# Bloch's theorem from commuting translation operators

## Premises and conventions

**Lattice.** The lattice vectors are $\mathbf R=n_1\mathbf a_1+n_2\mathbf a_2+n_3\mathbf a_3$ with integers $n_j$ and linearly independent $\mathbf a_j$. The reciprocal vectors are $\mathbf G=g_1\mathbf b_1+g_2\mathbf b_2+g_3\mathbf b_3$ with integers $g_j$ and $\mathbf b_i\cdot\mathbf a_j=2\pi\delta_{ij}$. Hence $e^{i\mathbf G\cdot\mathbf R}=1$.

**Boundary conditions.** The wave functions obey the Born–von Kármán conditions
$$\psi(\mathbf r+N_j\mathbf a_j)=\psi(\mathbf r),\qquad j=1,2,3,$$
with positive integers $N_j$. They are square integrable over the supercell spanned by the $N_j\mathbf a_j$, which has volume $\Omega$ and contains $N=N_1N_2N_3$ primitive cells. The inner product is $\langle\phi|\psi\rangle=\int_\Omega\phi^*\psi\,d^3r$.

**Hamiltonian.** One electron, without spin and without a magnetic field, has
$$H=-\frac{\hbar^2}{2m}\nabla^2+V(\mathbf r),\qquad V(\mathbf r+\mathbf R)=V(\mathbf r),$$
where $V$ is real and bounded. The domain of $H$ consists of the periodic functions whose derivatives up to second order are square integrable.

**Translations.** The sign convention is
$$(T(\mathbf R)\psi)(\mathbf r)=\psi(\mathbf r+\mathbf R).$$

**Allowed labels.** The allowed wave vectors are
$$\mathbf k=\sum_{j}\frac{m_j}{N_j}\mathbf b_j,\qquad m_j\ \text{integer}.$$
Modulo $\mathbf G$ there are $N$ of them, represented by $0\le m_j<N_j$. In sums over $\mathbf k$, each class is counted once. In sums over $\mathbf R$, the $N$ vectors with $0\le n_j<N_j$ are taken.

## Statement

1. The operators $T(\mathbf R)$ are unitary, and
$$T(\mathbf R)T(\mathbf R')=T(\mathbf R+\mathbf R'),\qquad [H,T(\mathbf R)]=0.$$

2. For each allowed $\mathbf k$, the operator
$$P_{\mathbf k}=\frac1N\sum_{\mathbf R}e^{-i\mathbf k\cdot\mathbf R}\,T(\mathbf R)$$
is the orthogonal projector on the functions that satisfy $T(\mathbf R)\psi=e^{i\mathbf k\cdot\mathbf R}\psi$ for all $\mathbf R$.

3. The eigenfunctions of $H$ can be chosen as an orthonormal basis in which each member obeys
$$\psi(\mathbf r+\mathbf R)=e^{i\mathbf k\cdot\mathbf R}\psi(\mathbf r),$$
with $\mathbf k$ real and defined modulo $\mathbf G$.

4. This condition is equivalent to $\psi(\mathbf r)=e^{i\mathbf k\cdot\mathbf r}u(\mathbf r)$ with $u(\mathbf r+\mathbf R)=u(\mathbf r)$.

## Proof

### Step 1: the translations form a commuting unitary group

Applying the definition twice gives
$$(T(\mathbf R)T(\mathbf R')\psi)(\mathbf r)=(T(\mathbf R')\psi)(\mathbf r+\mathbf R)=\psi(\mathbf r+\mathbf R+\mathbf R').$$
This is the group law. Since $\mathbf R+\mathbf R'=\mathbf R'+\mathbf R$, the translations commute with each other. The inverse of $T(\mathbf R)$ is $T(-\mathbf R)$.

The function $\phi^*\psi$ has the period of the supercell, so its integral over a shifted supercell is unchanged:
$$\langle T(\mathbf R)\phi|T(\mathbf R)\psi\rangle=\int_\Omega\phi^*(\mathbf r+\mathbf R)\psi(\mathbf r+\mathbf R)\,d^3r=\langle\phi|\psi\rangle.$$
An invertible operator that preserves the inner product is unitary, so $T(\mathbf R)^\dagger=T(-\mathbf R)$. The boundary conditions read $T(N_j\mathbf a_j)=1$.

### Step 2: the translations commute with the Hamiltonian

A translation maps the domain of $H$ onto itself. By the chain rule, a constant shift of the argument commutes with differentiation, so $T(\mathbf R)\nabla^2\psi=\nabla^2T(\mathbf R)\psi$. For the potential,
$$(T(\mathbf R)V\psi)(\mathbf r)=V(\mathbf r+\mathbf R)\psi(\mathbf r+\mathbf R)=V(\mathbf r)\,(T(\mathbf R)\psi)(\mathbf r).$$
Adding the two parts gives $T(\mathbf R)H\psi=HT(\mathbf R)\psi$ on the domain. This proves item 1.

### Step 3: the eigenvalues define a real wave vector modulo G

Let $\psi\neq0$ be a common eigenfunction of the translations, with $T(\mathbf a_j)\psi=\lambda_j\psi$. From $T(\mathbf a_j)^{N_j}=T(N_j\mathbf a_j)=1$ follows $\lambda_j^{N_j}=1$, hence
$$\lambda_j=e^{2\pi i m_j/N_j}.$$
The group law then yields
$$T(\mathbf R)\psi=\lambda_1^{n_1}\lambda_2^{n_2}\lambda_3^{n_3}\psi=\exp\Big(2\pi i\sum_j\frac{m_jn_j}{N_j}\Big)\psi=e^{i\mathbf k\cdot\mathbf R}\psi,$$
where $\mathbf k=\sum_j(m_j/N_j)\mathbf b_j$.

A complex vector cannot replace this real one: $|\lambda_j|=1$ requires $\operatorname{Im}\mathbf k\cdot\mathbf a_j=0$ for three linearly independent vectors $\mathbf a_j$, so $\operatorname{Im}\mathbf k=0$.

Two vectors $\mathbf k$ and $\mathbf k'$ give the same eigenvalues if and only if $(\mathbf k-\mathbf k')\cdot\mathbf a_j=2\pi g_j$ with integers $g_j$ for all $j$. Expanding the difference in the $\mathbf b_j$ turns this into $\mathbf k-\mathbf k'=\sum_jg_j\mathbf b_j=\mathbf G$. The label is therefore defined modulo $\mathbf G$.

### Step 4: two orthogonality sums

For an integer $p$, the finite geometric series gives
$$\frac1{N_j}\sum_{n=0}^{N_j-1}e^{2\pi i pn/N_j}=\begin{cases}1,& p\ \text{divisible by}\ N_j,\\[2pt]\dfrac{1}{N_j}\dfrac{1-e^{2\pi i p}}{1-e^{2\pi i p/N_j}}=0,&\text{otherwise.}\end{cases}$$
The product of three such sums, taken once over the $n_j$ and once over the $m_j$, yields
$$\frac1N\sum_{\mathbf R}e^{i(\mathbf k-\mathbf k')\cdot\mathbf R}=\delta_{\mathbf k\mathbf k'},\qquad \frac1N\sum_{\mathbf k}e^{-i\mathbf k\cdot\mathbf R}=\delta_{\mathbf R\mathbf 0}.$$
The first Kronecker symbol is understood modulo $\mathbf G$, the second modulo the supercell vectors.

### Step 5: the projectors

Each term $e^{-i\mathbf k\cdot\mathbf R}T(\mathbf R)$ is unchanged when $N_j\mathbf a_j$ is added to $\mathbf R$, because $e^{-i\mathbf k\cdot N_j\mathbf a_j}=1$ and $T(N_j\mathbf a_j)=1$. The summation vector may therefore be shifted by any lattice vector. With $\mathbf R''=\mathbf R+\mathbf R'$,
$$T(\mathbf R')P_{\mathbf k}=\frac1N\sum_{\mathbf R}e^{-i\mathbf k\cdot\mathbf R}T(\mathbf R+\mathbf R')=e^{i\mathbf k\cdot\mathbf R'}\frac1N\sum_{\mathbf R''}e^{-i\mathbf k\cdot\mathbf R''}T(\mathbf R'')=e^{i\mathbf k\cdot\mathbf R'}P_{\mathbf k}.$$
Thus $P_{\mathbf k}\psi$ has label $\mathbf k$ or vanishes. Multiplication by $e^{-i\mathbf k'\cdot\mathbf R'}/N$ and summation over $\mathbf R'$ give
$$P_{\mathbf k'}P_{\mathbf k}=\delta_{\mathbf k\mathbf k'}P_{\mathbf k}.$$
The adjoint is
$$P_{\mathbf k}^\dagger=\frac1N\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}T(-\mathbf R)=P_{\mathbf k},$$
after $\mathbf R$ is replaced by $-\mathbf R$. So $P_{\mathbf k}$ is an orthogonal projector. If $\psi$ already has label $\mathbf k$, each term of $P_{\mathbf k}\psi$ equals $\psi/N$, and $P_{\mathbf k}\psi=\psi$. The range of $P_{\mathbf k}$ is therefore the full set of functions with label $\mathbf k$, which proves item 2.

The second orthogonality sum gives completeness:
$$\sum_{\mathbf k}P_{\mathbf k}=\sum_{\mathbf R}\Big(\frac1N\sum_{\mathbf k}e^{-i\mathbf k\cdot\mathbf R}\Big)T(\mathbf R)=T(\mathbf 0)=1.$$

### Step 6: a basis of eigenfunctions with labels

With $V$ real and bounded and with periodic boundary conditions on a finite supercell, $H$ is self-adjoint and has a compact resolvent. By the spectral theorem, its eigenfunctions span the whole space, its eigenspaces are finite-dimensional, and eigenspaces of different energies are orthogonal.

Let $\mathcal E$ be the eigenspace of energy $E$, and let $\psi\in\mathcal E$. As a finite sum of translations, $P_{\mathbf k}$ commutes with $H$, so
$$HP_{\mathbf k}\psi=P_{\mathbf k}H\psi=E\,P_{\mathbf k}\psi.$$
Hence $P_{\mathbf k}\psi\in\mathcal E$. Completeness gives $\psi=\sum_{\mathbf k}P_{\mathbf k}\psi$, and the terms are mutually orthogonal because $P_{\mathbf k'}P_{\mathbf k}=0$ for different labels. Therefore
$$\mathcal E=\bigoplus_{\mathbf k}P_{\mathbf k}\mathcal E .$$
An orthonormal basis chosen in each nonzero $P_{\mathbf k}\mathcal E$, for all $\mathbf k$ and all $E$, is an orthonormal basis of the whole space. Each member is an eigenfunction of $H$ and has a label $\mathbf k$. This proves item 3.

The words "can be chosen" matter when labels share an energy. If $\psi_1$ and $\psi_2$ have the same energy but different labels, $\psi_1+\psi_2$ is an eigenfunction of $H$. Some translation multiplies its two parts by different phases, so the sum has no label.

### Step 7: the periodic factor

Given $\psi$ with label $\mathbf k$, define $u(\mathbf r)=e^{-i\mathbf k\cdot\mathbf r}\psi(\mathbf r)$. Then
$$u(\mathbf r+\mathbf R)=e^{-i\mathbf k\cdot\mathbf r}e^{-i\mathbf k\cdot\mathbf R}\,e^{i\mathbf k\cdot\mathbf R}\psi(\mathbf r)=u(\mathbf r).$$
Conversely, if $u$ is lattice periodic, $\psi=e^{i\mathbf k\cdot\mathbf r}u$ satisfies
$$\psi(\mathbf r+\mathbf R)=e^{i\mathbf k\cdot\mathbf R}e^{i\mathbf k\cdot\mathbf r}u(\mathbf r)=e^{i\mathbf k\cdot\mathbf R}\psi(\mathbf r).$$
This proves item 4. Replacing $\mathbf k$ by $\mathbf k+\mathbf G$ leaves $\psi$ unchanged if $u$ is replaced by $e^{-i\mathbf G\cdot\mathbf r}u$, which is again lattice periodic. $\blacksquare$

## Consequence: an equation on one cell

The product rule gives $-i\hbar\nabla(e^{i\mathbf k\cdot\mathbf r}u)=e^{i\mathbf k\cdot\mathbf r}(-i\hbar\nabla+\hbar\mathbf k)u$. Applying it twice turns $H\psi=E\psi$ into
$$\left[\frac{(-i\hbar\nabla+\hbar\mathbf k)^2}{2m}+V(\mathbf r)\right]u(\mathbf r)=E\,u(\mathbf r),$$
with $u$ periodic from one primitive cell to the next. The problem on $N$ cells has become $N$ problems on one cell, one for each label.

## Numerical illustration: the L point of a model fcc metal

Consider a model fcc wiring metal with an assumed cubic lattice constant $a=$ 0.36 nm. Its primitive vectors are
$$\mathbf a_1=\tfrac a2(0,1,1),\quad \mathbf a_2=\tfrac a2(1,0,1),\quad \mathbf a_3=\tfrac a2(1,1,0),$$
and the reciprocal vectors are
$$\mathbf b_1=\tfrac{2\pi}a(-1,1,1),\quad \mathbf b_2=\tfrac{2\pi}a(1,-1,1),\quad \mathbf b_3=\tfrac{2\pi}a(1,1,-1).$$
The L point considered is
$$\mathbf k_L=\tfrac12(\mathbf b_1+\mathbf b_2+\mathbf b_3)=\tfrac{\pi}{a}(1,1,1),\qquad |\mathbf k_L|=\frac{\sqrt3\,\pi}{a}.$$
It is an allowed label when $N_1$, $N_2$ and $N_3$ are even, which is taken as given.

**Translation eigenvalue.** Since $\mathbf k_L\cdot\mathbf a_j=\pi$, each Bloch function at L obeys
$$\psi(\mathbf r+\mathbf R)=(-1)^{n_1+n_2+n_3}\psi(\mathbf r).$$
It changes sign under each primitive translation. The plane waves $\phi_\pm=\Omega^{-1/2}e^{\pm i\mathbf k_L\cdot\mathbf r}$ have the same label, because $2\mathbf k_L=\mathbf b_1+\mathbf b_2+\mathbf b_3$ is a reciprocal vector. The constant function has translation eigenvalue $+1$, so $P_{\mathbf k_L}$ removes it.

**Energy matrix.** Write $V(\mathbf r)=\sum_{\mathbf G}V_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}$. Let $V(-\mathbf r)=V(\mathbf r)$, which together with real $V$ makes the coefficients real, and put the energy zero at $V_{\mathbf 0}=0$. The coefficient at $\mathbf G=2\mathbf k_L$ is assumed to be $V_1=$ 0.5 eV. Both plane waves have the kinetic energy
$$E_L=\frac{\hbar^2|\mathbf k_L|^2}{2m}=\frac{3\pi^2\hbar^2}{2ma^2},$$
where $m$ is the free-electron mass. Their coupling is
$$\langle\phi_+|V|\phi_-\rangle=\frac1\Omega\int_\Omega V(\mathbf r)e^{-2i\mathbf k_L\cdot\mathbf r}\,d^3r=V_1.$$
In the space spanned by $\phi_+$ and $\phi_-$, the Hamiltonian is therefore
$$\begin{pmatrix}E_L&V_1\\V_1&E_L\end{pmatrix},\qquad E_\pm=E_L\pm V_1.$$
The vector for $E_+$ is proportional to $\phi_++\phi_-$, hence to $\cos(\mathbf k_L\cdot\mathbf r)$. The vector for $E_-$ is proportional to $\phi_+-\phi_-$, hence to $\sin(\mathbf k_L\cdot\mathbf r)$.

The two free-electron parabolas cross at L, whereas the levels coupled by $V_1$ stay apart there by $2V_1=$ 1 eV. Both pairs are plotted for $\mathbf k$ along the line from Γ through L, with only the plane waves of wave vectors $\mathbf k$ and $\mathbf k-2\mathbf k_L$ kept, at fixed $a=$ 0.36 nm and $V_1=$ 0.5 eV. Away from L on either side, the coupled levels approach the parabolas.

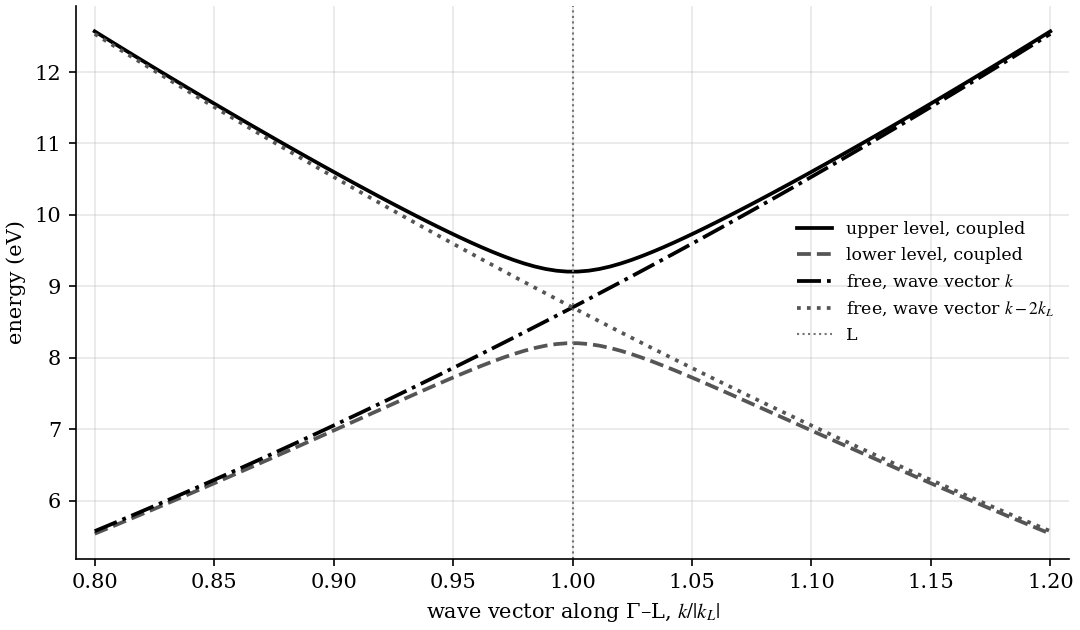

| Quantity of the model | Value |
|---|---:|
| $\lvert\mathbf k_L\rvert$ | 15.1 nm⁻¹ |
| $E_L$ | 8.70 eV |
| $E_-$, sine combination | 8.20 eV |
| $E_+$, cosine combination | 9.20 eV |

**Meaning of the lower value.** The normalized sine combination $\chi$ lies in the range of $P_{\mathbf k_L}$. By Step 6 it can be expanded in eigenfunctions $\psi_n$ of $H$ that all have label $\mathbf k_L$, with energies $E_n$ and coefficients $c_n$. Consequently
$$E_-=\langle\chi|H|\chi\rangle=\sum_n|c_n|^2E_n\ge\min_nE_n .$$
For this model, the lowest Bloch energy at L thus lies at or below 8.20 eV, measured from the cell average of the potential.